\section*{Film growth rate from the impingement flux}

\textbf{Conventions.} The $z$ axis points from the gas into a flat film surface, so a molecule with $v_z>0$ approaches the film. The precursor has molecular mass $m$ and gas temperature $T$, and $k_B$ is the Boltzmann constant. Fluxes count molecules per unit area and unit time. The growth rate $G$ is the film thickness added per unit time.

\subsection*{Problem 1: How many molecules strike the surface?}

The precursor molecules that approach the surface have the velocities of the $v_z>0$ half of a Maxwell distribution. The full distribution has number density $n$, so the approaching half contributes $n/2$. Find the impingement flux $J$ and relate it to the mean speed $\bar v$ of the full distribution.

\paragraph{Solution.} The normal velocity component has the probability density
\begin{equation}
f(v_z)=\sqrt{\frac{m}{2\pi k_BT}}\;\exp\!\left(-\frac{m v_z^2}{2k_BT}\right).
\end{equation}
Consider the molecules whose normal velocity lies between $v_z$ and $v_z+dv_z$. Those that reach an area $A$ within a short time $dt$ fill a column of base $A$ and height $v_z\,dt$. The column may be slanted by the tangential velocity, but its volume stays $A v_z\,dt$. It therefore holds $n f(v_z)\,dv_z\,A v_z\,dt$ such molecules. Division by $A\,dt$ and summation over all approaching molecules give
\begin{equation}
J=n\int_0^\infty v_z f(v_z)\,dv_z
 =n\sqrt{\frac{m}{2\pi k_BT}}\;\frac{k_BT}{m}
 =n\sqrt{\frac{k_BT}{2\pi m}} .
\end{equation}
The mean speed follows from the three-dimensional distribution:
\begin{equation}
\bar v=\int_0^\infty 4\pi v^3\left(\frac{m}{2\pi k_BT}\right)^{3/2}
\exp\!\left(-\frac{mv^2}{2k_BT}\right)dv=\sqrt{\frac{8k_BT}{\pi m}} .
\end{equation}
Comparison of the two results gives $J=n\bar v/4$. The factor $1/4$ combines two effects: half of the molecules approach the surface, and their mean normal velocity is $\bar v/2$.

\subsection*{Problem 2: From number density to pressure}

Express $J$ through the precursor partial pressure $p$. Start with a surface that consumes no precursor and is in equilibrium with the gas.

\paragraph{Solution.} Each approaching molecule brings the normal momentum $mv_z$. The approaching molecules together deliver, per unit area and unit time,
\begin{equation}
n\int_0^\infty m v_z^2 f(v_z)\,dv_z=\frac{n k_BT}{2}.
\end{equation}
In equilibrium the departing molecules have the mirrored velocity distribution. Their recoil adds the same amount, so the partial pressure is
\begin{equation}
p=n k_BT .
\end{equation}
Substitution of $n=p/(k_BT)$ into the flux gives
\begin{equation}
J=\frac{p}{k_BT}\sqrt{\frac{k_BT}{2\pi m}}=\frac{p}{\sqrt{2\pi m k_BT}} .
\label{eq:flux}
\end{equation}

For a surface that consumes precursor, we keep the definition $p=nk_BT$, with $n$ taken from the approaching half of the distribution as in Problem 1. With this convention, equation~(\ref{eq:flux}) holds at a reactive surface too, because its derivation needs the approaching molecules and the definition of $p$. Problem 4 shows how this $p$ differs from the pressure formed with the local density.

\subsection*{Problem 3: What sets the reactive sticking probability?}

A molecule that strikes the surface is trapped in a weakly bound state with probability $\beta$; otherwise it returns to the gas. A trapped molecule either reacts, with rate constant $k_r$, or desorbs intact, with rate constant $k_d$. Both steps are first order and irreversible, and $\beta$ does not depend on coverage. Find the reactive sticking probability $s$, defined as the probability that one impingement ends in reaction.

\paragraph{Solution.} A trapped molecule is still present after time $t$ with probability $e^{-(k_r+k_d)t}$. The probability that it reacts before it desorbs is
\begin{equation}
\int_0^\infty k_r e^{-(k_r+k_d)t}\,dt=\frac{k_r}{k_r+k_d}.
\end{equation}
Multiplication by the trapping probability gives
\begin{equation}
s=\frac{\beta k_r}{k_r+k_d}=\frac{\beta}{1+\rho},\qquad \rho=\frac{k_d}{k_r}.
\label{eq:s}
\end{equation}

A balance of the trapped layer gives the same result. Let $\Gamma$ be the number of trapped molecules per unit area. In steady state, arrival equals loss:
\begin{equation}
\beta J=(k_r+k_d)\,\Gamma .
\end{equation}
The reaction rate per unit area is then $k_r\Gamma=\beta k_rJ/(k_r+k_d)=sJ$.

The definition of $s$ refers to one impingement. A molecule that desorbs and later strikes the film again is counted again in $J$, and it again has the probability $s$ of reacting.

\subsection*{Problem 4: From reacted molecules to film thickness}

Each reacted molecule delivers $a$ atoms of a chosen element to the film. The film contains $N$ atoms of that element per unit volume. No delivered atom leaves the film, and no other source supplies the element.

(a) Find the growth rate. (b) Let the unreacted precursor leave the surface with a half-Maxwell distribution at the same temperature $T$. Find the partial pressure $p_{\mathrm{loc}}$ formed with the actual precursor density at the surface, and rewrite the growth rate with it.

\paragraph{Solution.} (a) During $dt$, an area $A$ receives $a\,sJA\,dt$ atoms of the element. The film thickens by $dh$ and stores $N A\,dh$ of them. Conservation of atoms requires
\begin{equation}
N A\,dh=a\,s\,J A\,dt .
\end{equation}
With $G=dh/dt$ and equation~(\ref{eq:flux}),
\begin{equation}
\boxed{\,G=\frac{s\,a\,J}{N}=\frac{s\,a\,p}{N\sqrt{2\pi m k_BT}}\,}
\label{eq:G}
\end{equation}
The numbers $a$ and $N$ must refer to the same element. For a compound film, any element that comes from this precursor alone can serve for the count.

(b) The approaching molecules contribute the density $n/2$. The departing flux of intact precursor is $(1-s)J$. Since its velocity distribution is the mirror image of the approaching one, its density is $(1-s)n/2$. The sum is
\begin{equation}
n_{\mathrm{loc}}=\frac n2+(1-s)\frac n2=\left(1-\frac s2\right)n,
\qquad p_{\mathrm{loc}}=n_{\mathrm{loc}}k_BT=\left(1-\frac s2\right)p .
\end{equation}
Elimination of $p$ gives
\begin{equation}
G=\frac{s}{1-s/2}\;\frac{a\,p_{\mathrm{loc}}}{N\sqrt{2\pi m k_BT}} .
\label{eq:local}
\end{equation}
Equations~(\ref{eq:G}) and~(\ref{eq:local}) describe the same growth rate with two definitions of pressure. They coincide in the limit $s\to0$.

\subsection*{Problem 5: Two temperatures, two effects}

The gas temperature $T$ enters the flux, while the surface temperature $T_s$ enters the rate constants. Let $k_r$ and $k_d$ follow Arrhenius laws with constant prefactors and activation energies $E_r$ and $E_d$, and let $\beta$ be constant. Find the relative change of $G$ for small changes of $T$ and $T_s$ at fixed $p$.

\paragraph{Solution.} With $\Delta E=E_r-E_d$, the ratio of the rate constants is
\begin{equation}
\rho=C\exp\!\left(\frac{\Delta E}{k_BT_s}\right),
\end{equation}
where $C$ is the ratio of the desorption prefactor to the reaction prefactor. Its derivative is $d\rho/dT_s=-\rho\,\Delta E/(k_BT_s^2)$. Equation~(\ref{eq:s}) then gives
\begin{equation}
\frac{d\ln s}{d\ln T_s}=-\frac{T_s}{1+\rho}\frac{d\rho}{dT_s}
=\frac{\rho}{1+\rho}\,\frac{\Delta E}{k_BT_s}
=\left(1-\frac s\beta\right)\frac{\Delta E}{k_BT_s}.
\end{equation}
The flux contributes $d\ln J/d\ln T=-1/2$ at fixed $p$. Together,
\begin{equation}
\frac{dG}{G}=-\frac12\,\frac{dT}{T}
+\left(1-\frac s\beta\right)\frac{\Delta E}{k_BT_s}\,\frac{dT_s}{T_s}.
\label{eq:sens}
\end{equation}
A hotter surface raises the growth rate if $E_r>E_d$, because reaction then gains on desorption. A hotter gas at fixed $p$ lowers it: the density falls as $1/T$, while the mean speed rises as $\sqrt T$.

\subsection*{Problem 6: Which feed maintains the pressure?}

A chamber receives $F$ precursor molecules per unit time. The precursor density $n$ and the gas temperature $T$ are uniform, and the molecules that approach the film have the distribution of Problem 1 with this $n$. The pump removes gas at the volume rate $S_p$, measured at chamber conditions. A film of area $A$ is the sole place of reaction. Find the steady growth rate and the fraction $U$ of the feed that reacts.

\paragraph{Solution.} Let $w=J/n=\sqrt{k_BT/(2\pi m)}$. The pump removes $nS_p$ molecules per unit time, and the film consumes $sJA=nswA$. The steady balance is
\begin{equation}
F=n\left(S_p+swA\right).
\label{eq:feed}
\end{equation}
Solving for $n$ and inserting $J=nw$ into $G=saJ/N$ gives
\begin{equation}
G=\frac{a}{N}\,\frac{swF}{S_p+swA},\qquad
U=\frac{swA}{S_p+swA}.
\label{eq:U}
\end{equation}
The product $swA$ acts as the pumping speed of the film. In the limit $S_p\to0$, the growth rate tends to $aF/(NA)$, where every supplied molecule reacts. At a fixed feed, a larger $s$ lowers $n$, so $G$ rises less than in proportion to $s$. At a fixed $p$, equation~(\ref{eq:G}) gives strict proportionality.

\subsection*{Problem 7: Aluminium from triisobutylaluminium}

Triisobutylaluminium, Al(C$_4$H$_9$)$_3$, has a partial pressure of 0.5 mTorr at a flat wafer. Gas and surface are both at 530 K. The pressure is the $p$ defined through the approaching molecules. The model takes the following data:

\begin{center}
\begin{tabular}{ll}
Atomic mass of Al (given) & 26.982 amu\\
Atomic mass of C (given) & 12.011 amu\\
Atomic mass of H (given) & 1.008 amu\\
Film atomic density $N$ (assumed) & 6 × 10²² cm$^{-3}$\\
Trapping probability $\beta$ (assumed) & 0.5\\
Ratio $\rho=k_d/k_r$ at 530 K (assumed) & 9\\
Energy difference $\Delta E$ (assumed) & 0.3 eV\\
Pumping speed $S_p$ (assumed) & 0.5 m$^3$/s\\
Wafer diameter, one side coated (given) & 300 mm
\end{tabular}
\end{center}

Each reacted molecule leaves its one aluminium atom in the film, and its other atoms leave as gas. Find (a) the impingement flux, (b) the growth rate and the time for a film of 100 nm, (c) the thickness difference caused by a surface temperature difference of 2 K across the wafer under the same incident flux, and (d) the required feed and its utilisation under the premises of Problem 6.

\paragraph{Solution.} (a) The molecule contains one Al, 12 C and 27 H atoms, so
\begin{equation}
m=m_{\mathrm{Al}}+12\,m_{\mathrm C}+27\,m_{\mathrm H}.
\end{equation}
This gives 198.33 amu. The pressure is 0.0667 Pa, and equation~(\ref{eq:flux}) gives a flux of 5.42 × 10¹⁶ cm$^{-2}$\,s$^{-1}$.

(b) Equation~(\ref{eq:s}) gives $s=\beta/(1+\rho)$, which is 0.0500. With $a=1$, equation~(\ref{eq:G}) becomes
\begin{equation}
G=\frac{s\,p}{N\sqrt{2\pi m k_BT}} .
\end{equation}
The model growth rate is 0.451 nm/s, or 27.1 nm/min. A film of 100 nm takes 222 s.

Since $s\le1$, the same flux and film density cannot give more than $J/N$, which is 9.03 nm/s. If the stated pressure were instead the local pressure $p_{\mathrm{loc}}$, equation~(\ref{eq:local}) would multiply the growth rate by $1/(1-s/2)$, or 1.026.

(c) The incident flux is the same everywhere, so the surface term of equation~(\ref{eq:sens}) remains. To first order, the hotter region grows faster by
\begin{equation}
\frac{\delta G}{G}=\frac{\rho}{1+\rho}\,\frac{\Delta E}{k_BT_s}\,\frac{\delta T_s}{T_s},
\end{equation}
which is 2.23 per cent. The full expression for $s$, evaluated at both temperatures, gives 2.24 per cent. After equal deposition times, the thickness difference has the same relative size.

(d) The precursor density is $n=p/(k_BT)$, or 9.11 × 10¹² cm$^{-3}$. The film acts as a pump with speed $swA$, which is 0.210 m$^3$/s. Equation~(\ref{eq:feed}) requires a feed of 6.47 × 10¹⁸ molecules per second. By equation~(\ref{eq:U}), 29.6 per cent of this feed reacts at the wafer, and the pump removes the rest. In this model the pump therefore takes more precursor than the film does.

The growth rate in (b) scales as $s/N$, so other values of $s$ or $N$ rescale it directly. For example, twice the sticking probability at the same $p$ and $N$ doubles the growth rate and halves the deposition time.

How much of this gain remains if the feed, instead of the pressure, is held fixed? The plot shows $G$ against $s$ at 530 K, once for $p$ fixed at 0.5 mTorr and once for $F$ fixed at 6.47 × 10¹⁸ molecules per second, with $N$, $S_p$ and the wafer area unchanged. The curves cross at the $s$ of this problem, and from there a doubling of $s$ at fixed feed raises $G$ only by a factor of 1.54, because the precursor density falls.

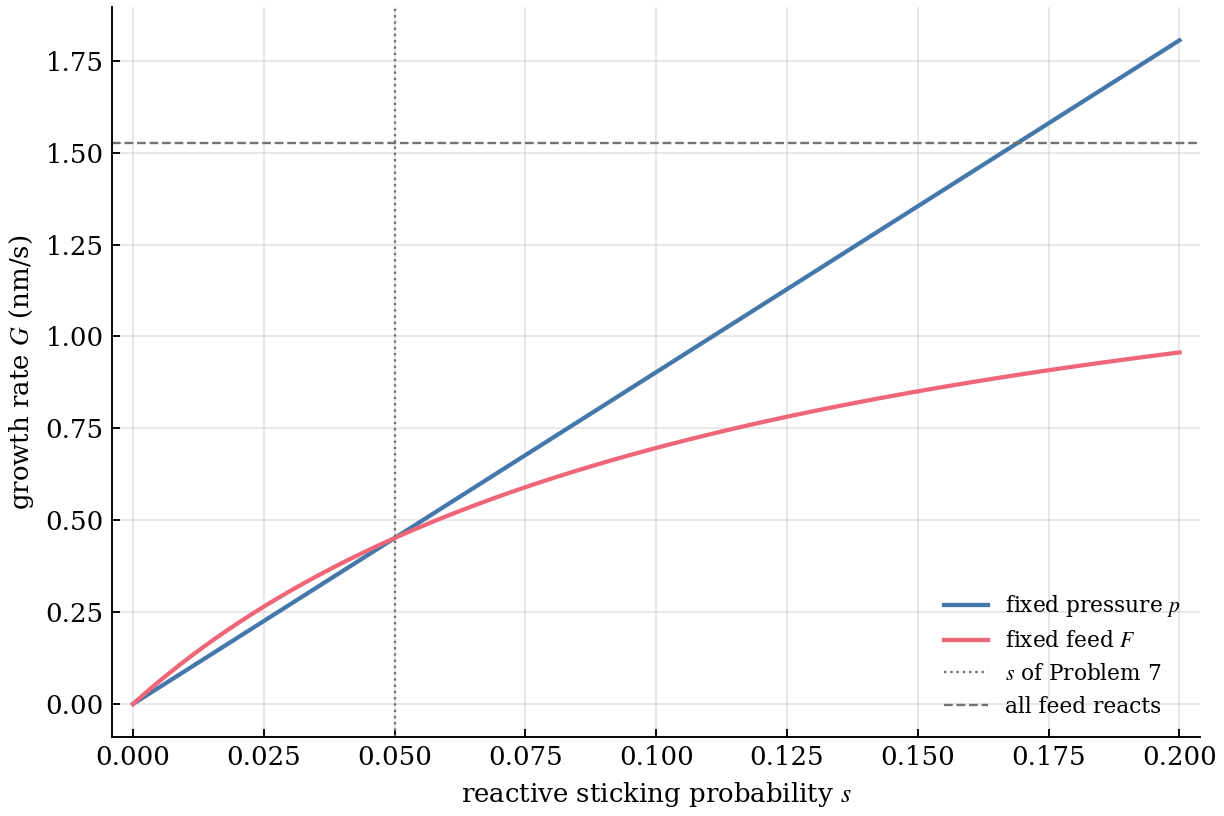

